# Choosing the broadening for a sampled density of states

We count levels by summing $-\frac{1}{\pi}\,\mathrm{Im}\,\mathrm{Tr}[SG(E+i\eta)]$ over an energy grid of spacing $h$, where $G$ is the Green's function and $S$ the ultrasoft overlap operator. With $S$ in the trace, each level is a Lorentzian of unit area and half-width $\eta$. Figure 1 compares three values of $\eta$ for the lowest level, $\varepsilon_1$, of a one-dimensional model crystal whose parameters do not represent a real atom.

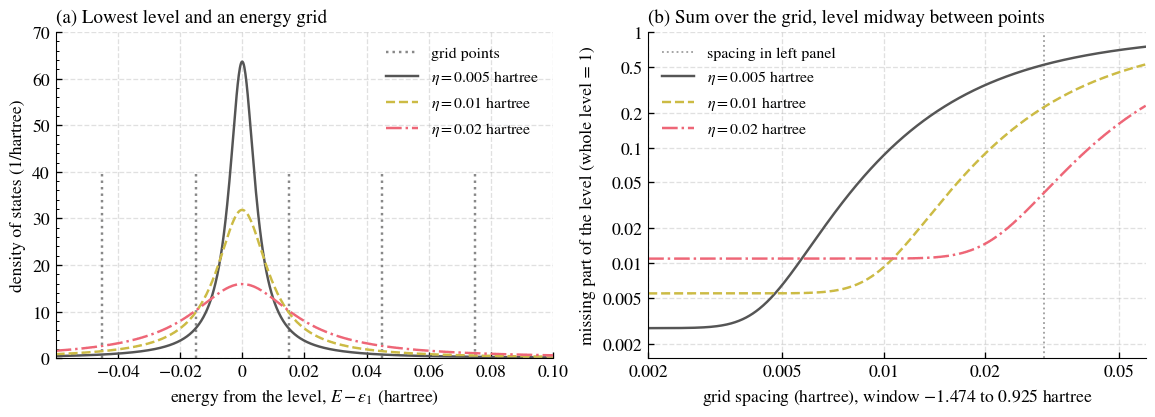

**Figure 1.** Sampling one broadened level. (a) Lorentzians centred on $\varepsilon_1$, with grid points 0.03 hartree apart (dotted). (b) Weight missing from the grid sum over a fixed energy window, against grid spacing; both axes are logarithmic. The dotted line marks the spacing used in (a). The level lies midway between two grid points, the position of greatest loss; a level on a grid point can be overcounted.

## Coarse grids: the tails carry weight

At the spacing of panel (a), $\eta=0.02$ hartree loses the least, but not because of the points nearest the level. There the dashed and dash-dotted curves almost coincide, at about 10 per hartree, so for either broadening the inner pair contributes about $2\times0.03\times10=0.6$ of the level. The dotted line in panel (b) shows totals of about 0.78 and 0.96. The more distant points therefore supply about 0.18 and 0.36: doubling $\eta$ doubles their share, as expected for Lorentzian tails, which scale as $\eta/(E-\varepsilon_1)^2$.

## Fine grids: the tails cost weight

On fine grids the ranking reverses. Each curve in panel (b) settles on a plateau set by the tails beyond the window, whose edges lie 1.00 hartree below and 1.40 hartree above the level. This loss is

$$\frac{\eta}{\pi}\left(\frac{1}{1.00}+\frac{1}{1.40}\right)\approx0.55\,\eta \qquad (\eta\text{ in hartree}),$$

and no refinement of the grid removes it. The sampling loss, $2/(e^{2\pi\eta/h}+1)$, instead vanishes exponentially as $h$ decreases.

Each broadening is thus the best of the three over some range of spacings. Following the lowest curve in panel (b) from left to right, one meets two handovers; at each, the spacing is close to the smaller $\eta$ of the pair. At $h=\eta$ the sampling loss is 0.0037, while doubling $\eta$ adds a tail loss of 0.0027 starting from 0.005 hartree and 0.0055 starting from 0.01 hartree. The first handover therefore falls slightly below $h=\eta$ and the second slightly above it. For this window, a practical choice among the three is the smallest $\eta$ that is not below the grid spacing; on grids coarser than all three, it is the largest.